## Selective ruthenium and the assumption of a constant nucleation rate

Ruthenium grows upward from the metal floor of a via at speed $G$, starting at $t=0$, while stray nuclei appear on the surrounding silicon oxide. How thick can the via metal become before a fraction $\varepsilon\ll 1$ of the oxide is covered? A simple estimate takes the nucleation rate per area, $J$, to be constant from the first moment. This section replaces that assumption by a rate that builds up gradually.

**Where the assumption enters.** Let nuclei form independently at random positions, start with zero radius and spread as discs at the same speed $G$. The oxide is treated as an unbounded plane, and the via is deeper than the metal in it, so no metal spreads out of the via. A nucleus born at time $s$ has radius $G(t-s)$ at time $t$. A point is bare if no nucleus formed close enough to reach it. Events counted formally on covered oxide change nothing, since their discs stay inside the disc that already covers them. Poisson statistics then give the coverage

$$\theta=1-e^{-X},\qquad X(t)=\pi G^2\int_0^t J(s)\,(t-s)^2\,ds .$$

The assumption enters here, through $J(s)=J$. It gives $X=\pi JG^2t^3/3$. For small coverage $\theta\simeq X$, so the limit $X=\varepsilon$ is reached at $t_0$, with metal thickness $h_0$:

$$t_0=\left(\frac{3\varepsilon}{\pi JG^2}\right)^{1/3},\qquad h_0=Gt_0=\left(\frac{3\varepsilon G}{\pi J}\right)^{1/3}.$$

**The first correction.** Now let the rate approach $J$ with a time constant $\tau$, as $J(s)=J\,(1-e^{-s/\tau})$. The integral becomes

$$X(t)=\pi JG^2\left[\frac{t^3}{3}-\tau t^2+2\tau^2t-2\tau^3\left(1-e^{-t/\tau}\right)\right].$$

The second term has a direct meaning. For $t\gg\tau$, the slow start removes about $J\tau$ nuclei per area, and these early nuclei would have had radii close to $Gt$.

For $\tau\ll t_0$, set $t=t_0+\delta$ and $X=\varepsilon$. To first order in $\tau$ the bracket gives $t_0^2\,\delta-\tau t_0^2=0$, hence $\delta=\tau$ and

$$h=h_0+G\tau+O(G\tau^2/t_0).$$

The gain in thickness is the metal grown during one time constant. To this order it does not depend on $J$ or $\varepsilon$.

**Size in the via.** Take a model process with assumed values $G=$ 0.05 nm/s, $J=$ 5 × 10⁶ $\mathrm{cm^{-2}\,s^{-1}}$, $\tau=$ 40 s and a via depth of 40 nm. The allowed coverage is 1 %.

| Quantity | Value |
|---|---|
| Time limit $t_0$ at constant rate | 424 s |
| Thickness $h_0$ at constant rate | 21.2 nm |
| First correction $G\tau$ | 2 nm |
| Corrected thickness $h_0+G\tau$ | 23.2 nm |
| Thickness from the full equation $X=\varepsilon$ | 23.0 nm |

The correction is 9.43 % of $h_0$, and the first-order result misses the full solution by less than a tenth of the correction.

The full solution bends away below the first-order line as $\tau$ grows. Both thicknesses are plotted against $\tau$, with $G=$ 0.05 nm/s, $J=$ 5 × 10⁶ $\mathrm{cm^{-2}\,s^{-1}}$ and $\varepsilon=$ 1 % held fixed, and the horizontal line marks $h_0$.

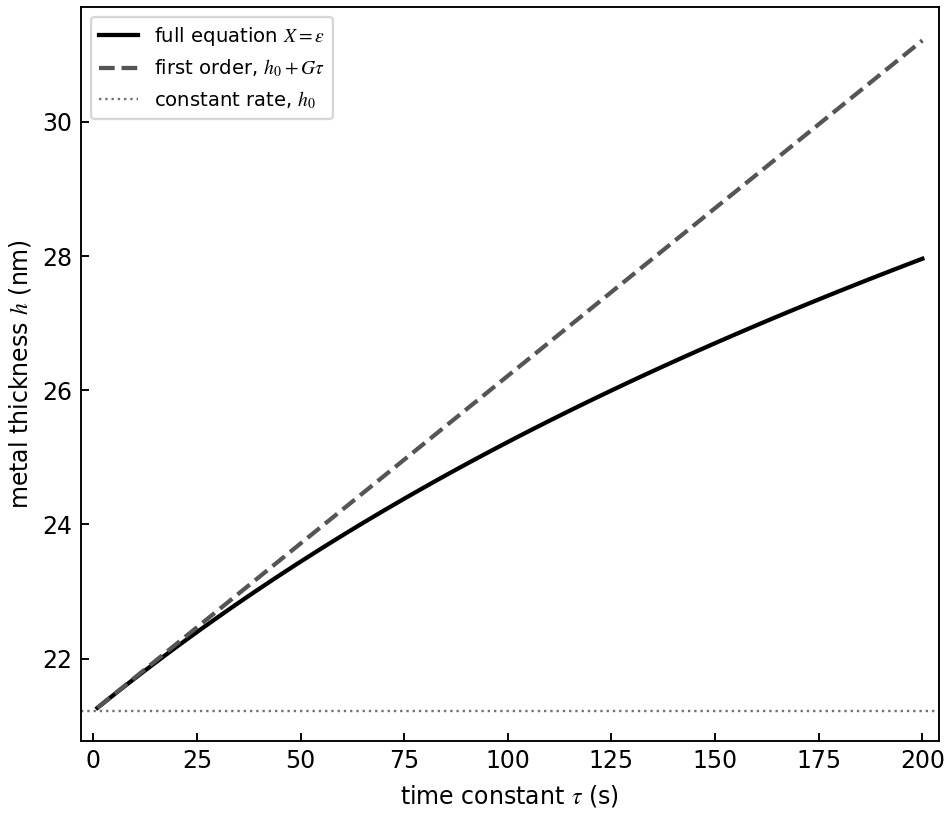

The coverage responds more strongly than the thickness. At the fixed time $t_0$,

$$\frac{X(t_0)}{\varepsilon}=1-\frac{3\tau}{t_0}+O\!\left(\frac{\tau^2}{t_0^2}\right),$$

and the full expression gives $X(t_0)=$ 0.765 % in this model.

A late start of the via metal reduces the thickness. If its growth begins at a time $\tau_m$ instead of zero, the thickness is $G(t-\tau_m)$, so to first order

$$h=h_0+G(\tau-\tau_m).$$

To first order, the thickness therefore exceeds $h_0$, the value for a constant rate and a prompt start of the metal, only if $\tau$ exceeds the starting delay on the metal.